# Hydrogen-budget limit of silicon and germanium hydride epitaxy

If a hydride dose stops reacting once the surface has filled with hydrogen, the amount it deposits is set by the hydrogen lost since the previous dose. This page derives the resulting growth per cycle twice: from a conservation law for the mean hydrogen coverage, and from the statistics of a single reaction site.

## Conventions and result

The surface has $N_s$ atoms per unit area, and this number is the same in every cycle. One monolayer (ML) is $N_s$ film atoms per unit area. The coverage $\theta$ is the number of adsorbed H atoms per surface atom.

A precursor molecule $\mathrm{M}_s\mathrm{H}_m$, with M = Si or Ge, reacts as

$$\mathrm{M}_s\mathrm{H}_m(\mathrm{g})\rightarrow s\,\mathrm{M}(\mathrm{film})+q\,\mathrm{H}(\mathrm{ads})+p\,\mathrm{H_2}(\mathrm{g}),\qquad q=m-2p>0 .$$

The $p$ hydrogen molecules leave promptly, meaning that we count their release as part of the adsorption event. The number $q$ is therefore the net gain of surface hydrogen per reacting molecule. Our working case is silane with prompt loss of one $\mathrm{H_2}$:

$$\mathrm{SiH_4}(\mathrm{g})\rightarrow \mathrm{Si}(\mathrm{film})+2\,\mathrm{H}(\mathrm{ads})+\mathrm{H_2}(\mathrm{g}),\qquad s=1,\quad q=2 .$$

A cycle consists of an interval of length $t$ without precursor, followed by a dose of length $t_d$. Each dose ends with the same coverage $h$. The retained hydrogen desorbs as $\mathrm{H_2}$ by a first-order process. We define $k$ as the decay constant of the coverage, so the desorbing flux is $k\theta N_s$ in H atoms and $k\theta N_s/2$ in molecules. Running time is written $\tau$, and we abbreviate $x=e^{-kt}$.

In the short-dose limit $kt_d\to0$, the steady growth per cycle in monolayers is

$$g=\frac{s\,h}{q}\left(1-e^{-kt}\right). \tag{1}$$

For the silane reaction this is $g=\tfrac12 h\,(1-e^{-kt})$.

## Route 1: hydrogen balance over a cycle

**Step 1. Write the two rate equations.** Let $r(\tau)$ be the number of molecules that react per surface atom and per unit time. It vanishes during the interval. During the dose it may depend on pressure and coverage in any way. Let $G$ be the accumulated film in monolayers. Each reacting molecule adds $q$ hydrogen atoms and $s$ film atoms, so

$$\frac{d\theta}{d\tau}=q\,r-k\theta,\qquad \frac{dG}{d\tau}=s\,r. \tag{2}$$

**Step 2. Eliminate the adsorption rate.** The first equation gives $r=(d\theta/d\tau+k\theta)/q$. Inserting this in the second,

$$\frac{dG}{d\tau}=\frac{s}{q}\left(\frac{d\theta}{d\tau}+k\theta\right).$$

**Step 3. Integrate over one cycle.** Integrate from the end of one dose to the end of the next. The coverage equals $h$ at both limits, so the term $d\theta/d\tau$ integrates to zero. What remains is

$$g=\frac{s}{q}\int_{\mathrm{cycle}}k\,\theta\,d\tau. \tag{3}$$

The integral is the hydrogen desorbed per surface atom in one cycle. Equation (3) is the hydrogen budget: the film gains $s$ atoms for every $q$ hydrogen atoms that desorb.

**Step 4. Evaluate the interval.** With $r=0$ and $\theta(0)=h$, equation (2) gives $\theta=he^{-k\tau}$. The interval contributes

$$\int_0^t k\,h\,e^{-k\tau}\,d\tau=h\left(1-e^{-kt}\right).$$

**Step 5. Bound the dose.** We take the coverage during the dose to stay between $0$ and $h$. The dose then contributes between $0$ and $kht_d$ to the integral, and

$$0\le g-\frac{sh}{q}\left(1-e^{-kt}\right)\le\frac{sh}{q}\,kt_d. \tag{4}$$

As $kt_d\to0$ at fixed $kt$, the upper bound goes to zero and equation (1) follows. For a dose of finite length, the excess over equation (1), as a fraction of that value, is at most $kt_d/(1-e^{-kt})$.

## Route 2: renewal statistics of one site

This route follows one site through many cycles and counts the molecules it accepts. It uses no rate equation for the coverage.

**Step 1. Define the site.** Divide the surface into cells that move up with the growing film. A cell is either full, holding $q$ hydrogen atoms, or empty. When all cells are full the coverage is $h$, so there are $h/q$ cells per surface atom. For silane with $h=1$, a cell is a pair of surface atoms carrying two H atoms, and one $\mathrm{H_2}$ desorption empties it.

The cells obey three rules:

- A full cell empties in a single event, with constant probability $k$ per unit time, regardless of its past.
- Doses are instantaneous and occur at times $t,2t,3t,\dots$
- At a dose, each empty cell accepts one molecule, adds $s$ atoms to the film and becomes full. A full cell accepts nothing.

**Step 2. Find the waiting time between fillings.** Suppose a cell has just been filled. By the first rule, its lifetime $u$ in the full state has the probability density $ke^{-ku}$. It is next filled at the $n$-th following dose if $u$ lies between $(n-1)t$ and $nt$. The probability of this is

$$P_n=\int_{(n-1)t}^{nt}k\,e^{-ku}\,du=x^{\,n-1}(1-x),\qquad n=1,2,\dots \tag{5}$$

The geometric series $\sum_{n\ge0}x^n=1/(1-x)$ shows that these probabilities add to one.

**Step 3. Take the mean.** Differentiating the geometric series gives $\sum_{n\ge1}nx^{n-1}=1/(1-x)^2$. The mean number of cycles between fillings is therefore

$$\langle n\rangle=\sum_{n=1}^{\infty}nP_n=\frac{1}{1-x}. \tag{6}$$

**Step 4. Convert the waiting time to a rate.** Every filling returns the cell to the same state, so successive waiting times are independent and identically distributed, with a finite mean. These are the conditions of the elementary renewal theorem. It states that the expected number of fillings per cycle tends to $1/\langle n\rangle$ over a long run.

**Step 5. Add up the cells.** Each filling deposits $s$ atoms, and there are $h/q$ cells per surface atom. Expectation values add, so

$$g=s\cdot\frac{h}{q}\cdot\frac{1}{\langle n\rangle}=\frac{sh}{q}\left(1-e^{-kt}\right),$$

which is equation (1).

**The fraction of time spent full.** Between two fillings a cell is full for a mean time $1/k$, out of a mean total time $\langle n\rangle t$. The fraction of time it spends full is

$$\eta=\frac{1}{kt\,\langle n\rangle}=\frac{1-e^{-kt}}{kt}.$$

For the rest of the time it is empty and waits for a dose. The growth per unit time is $g/t=(shk/q)\,\eta$.

## What each route assumes

Both routes share these premises:

1. The surface atom density $N_s$ does not change as the film grows.
2. Every reacting molecule has the same $s$ and $q$.
3. The precursor is the sole source of hydrogen. Hydrogen leaves as $\mathrm{H_2}$, by the prompt step or by first-order desorption, and none is buried in the film.
4. Deposited Si or Ge atoms stay in the film.
5. The rate constant $k$ is constant in time and the same over the whole surface.
6. The dose is short, $kt_d\to0$.

They differ as follows.

| Question | Route 1: balance | Route 2: renewal |
|---|---|---|
| What is described? | The mean coverage | One two-state cell |
| How does adsorption proceed? | By any rate law that ends at $h$ without exceeding it | One molecule per empty cell per dose |
| How does hydrogen leave? | At mean rate $k\theta$, in any grouping | In groups of $q$ atoms, after an exponential lifetime |
| What makes growth steady? | Equal coverage at the end of successive doses | Independent, identically distributed waiting times |
| How is the dose length treated? | Kept finite and bounded by equation (4) | Set to zero from the start |
| What else follows? | The budget for other desorption laws | The distribution of fillings |

**Route 1 can drop first-order kinetics.** Steps 2 and 3 hold with any desorption rate in place of $k\theta$. For short doses they give $g=(s/q)[h-\theta(t)]$, where $\theta(t)$ is the coverage at the end of the interval. A second-order law $d\theta/d\tau=-k_2\theta^2$, for example, gives $\theta(t)=h/(1+k_2ht)$ and

$$g=\frac{sh}{q}\,\frac{k_2ht}{1+k_2ht}.$$

The prefactor $sh/q$ thus comes from stoichiometry, and the exponential in equation (1) comes from the first-order law.

**Route 2 gives fluctuations in return for its stronger premises.** A cell is full after every dose and has no memory, so each cycle is an independent trial in which it accepts a molecule with probability $1-x$. The number of molecules it accepts in $N$ cycles is binomial, with mean $N(1-x)$ and variance $Nx(1-x)$. Equation (2) describes means and does not determine this variance.

**Neither route needs a saturating dose.** Let $h_0$ be the saturation coverage, and let a short dose fill a fraction $f$ of the vacant capacity, with $0<f\le1$. In Route 1 the steady state satisfies $h=hx+f(h_0-hx)$, so

$$h=\frac{f\,h_0}{1-(1-f)x}.$$

In Route 2 there are now $h_0/q$ cells per surface atom, and an empty cell is filled with probability $f$ at each dose. It misses $j$ doses with probability $f(1-f)^j$, which adds $(1-f)/f$ cycles to the mean waiting time. Then

$$g=\frac{sh_0}{q}\left[\frac{1}{1-x}+\frac{1-f}{f}\right]^{-1}=\frac{sh_0}{q}\,\frac{f(1-x)}{1-(1-f)x}. \tag{7}$$

This is equation (1) with the value of $h$ found by Route 1. The symbol $h$ therefore means the coverage that the dose actually reaches. For $f<1$ it depends on $t$.

## Consequences and numbers for a silane model

From here on we take $h$ to be independent of interval and temperature, unless an adsorption law is specified. Since $1-e^{-kt}$ is smaller than both $1$ and $kt$, equation (1) sets two ceilings:

$$g<\frac{sh}{q},\qquad \frac{g}{t}<\frac{shk}{q}. \tag{8}$$

The first is approached for $kt\to\infty$ and the second for $kt\to0$. A full monolayer per cycle requires $sh>q$, which for our silane reaction means $h>2$. Germane with the same stoichiometry obeys the same formulas with its own $h$ and $k$.

For a model surface we assume $h$ = 1 and an Arrhenius law $k=\nu\exp(-E/k_BT)$, where $k_B$ is the Boltzmann constant. The assumed prefactor is $\nu$ = 1.0 × 10¹³ s⁻¹ and the assumed barrier is $E$ = 2.0 eV. The numbers below belong to this model.

At $T$ = 750 K the rate constant is 0.364 s⁻¹. The two ceilings are 0.50 ML per cycle and 0.182 ML/s.

| $t$ (s) | $kt$ | $g$ (ML per cycle) | $\langle n\rangle$ (cycles) | $g/t$ (ML/s) |
|---|---|---|---|---|
| 1 | 0.364 | 0.152 | 3.28 | 0.152 |
| 3 | 1.09 | 0.332 | 1.51 | 0.111 |
| 10 | 3.64 | 0.487 | 1.03 | 0.0487 |
| 20 | 7.27 | 0.500 | 1.00 | 0.0250 |

Lengthening the interval raises the growth per cycle and lowers the growth per unit time. Reaching a fraction $\phi$ of the per-cycle ceiling takes $t=-\ln(1-\phi)/k$, which is 8.24 s for $\phi$ = 0.95.

The growth per cycle first rises in proportion to the interval, along the ceiling $shkt/q$, and then levels off at $sh/q$ = 0.50 ML. The logarithmic plot shows equation (1), the two ceilings of equation (8) and the tabulated values for the silane model with $h$ = 1 at $T$ = 750 K. The ceilings cross at $t=1/k$ = 2.75 s, where $g$ reaches a fraction $1-e^{-1}$ = 0.63 of either one.

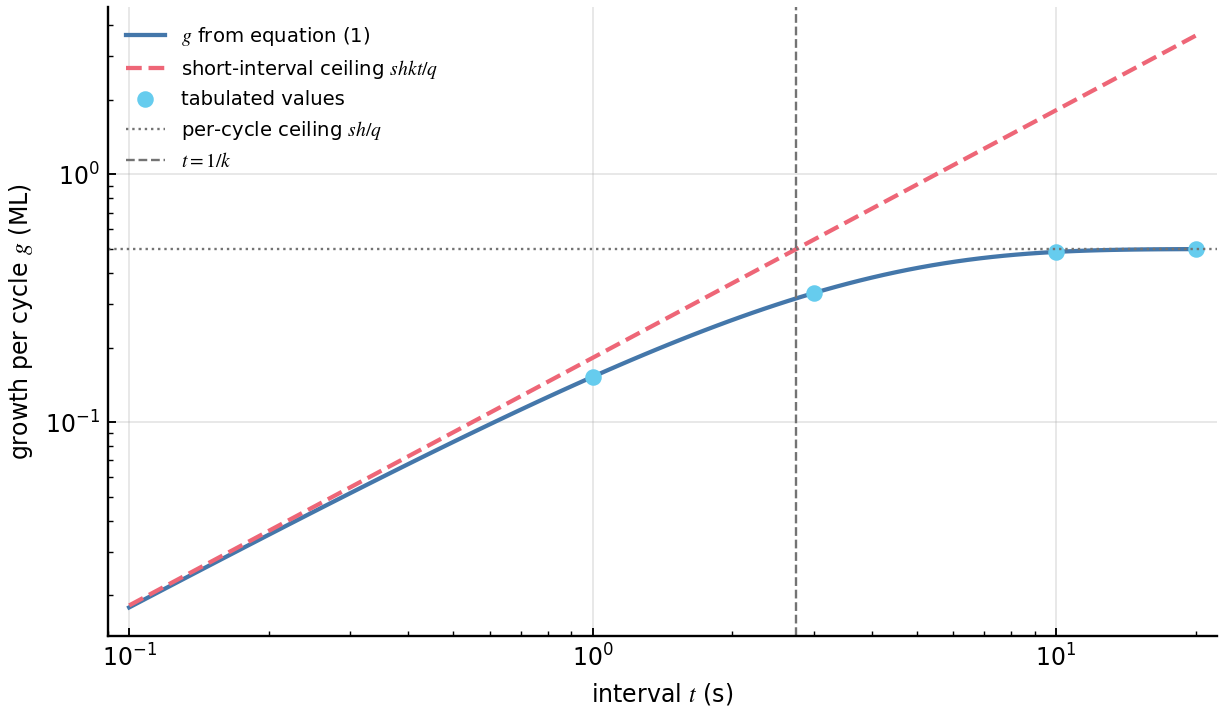

**Temperature sensitivity.** Differentiating equation (1) at fixed $t$ gives

$$\frac{\partial\ln g}{\partial T}=\frac{E}{k_BT^2}\,\frac{kt}{e^{kt}-1}.$$

This is 0.0342 K⁻¹ for $t$ = 1 s and 0.00406 K⁻¹ for $t$ = 10 s. This short-dose sensitivity tends to zero as $kt\to\infty$. By equation (4), growth per cycle stays near $sh/q$ over the range of temperature in which both $kt\gg1$ and $kt_d\ll1$ hold.

**A dose of finite length.** To apply equation (4), take the adsorption law $r=a(h_0-\theta)/q$ during the dose. With $\tau$ measured from the start of the dose, equation (2) gives

$$\theta=\theta_*+(hx-\theta_*)\,e^{-(a+k)\tau},\qquad \theta_*=\frac{a\,h_0}{a+k}.$$

Requiring $\theta(t_d)=h$ fixes $h=\theta_*(1-y)/(1-xy)$, where $y=e^{-(a+k)t_d}$.

We assume $a$ = 200 s⁻¹ and $h_0$ = 1, and choose $t_d$ = 0.05 s and $t$ = 3 s. The dose then ends at $h$ = 0.9982. Integrating $sr$ over the dose gives 0.3399 ML, while equation (1) with this $h$ gives 0.3314 ML. The difference of 0.00847 ML is the growth paid for by hydrogen that desorbs during the dose, and it lies below the bound of 0.00907 ML set by equation (4).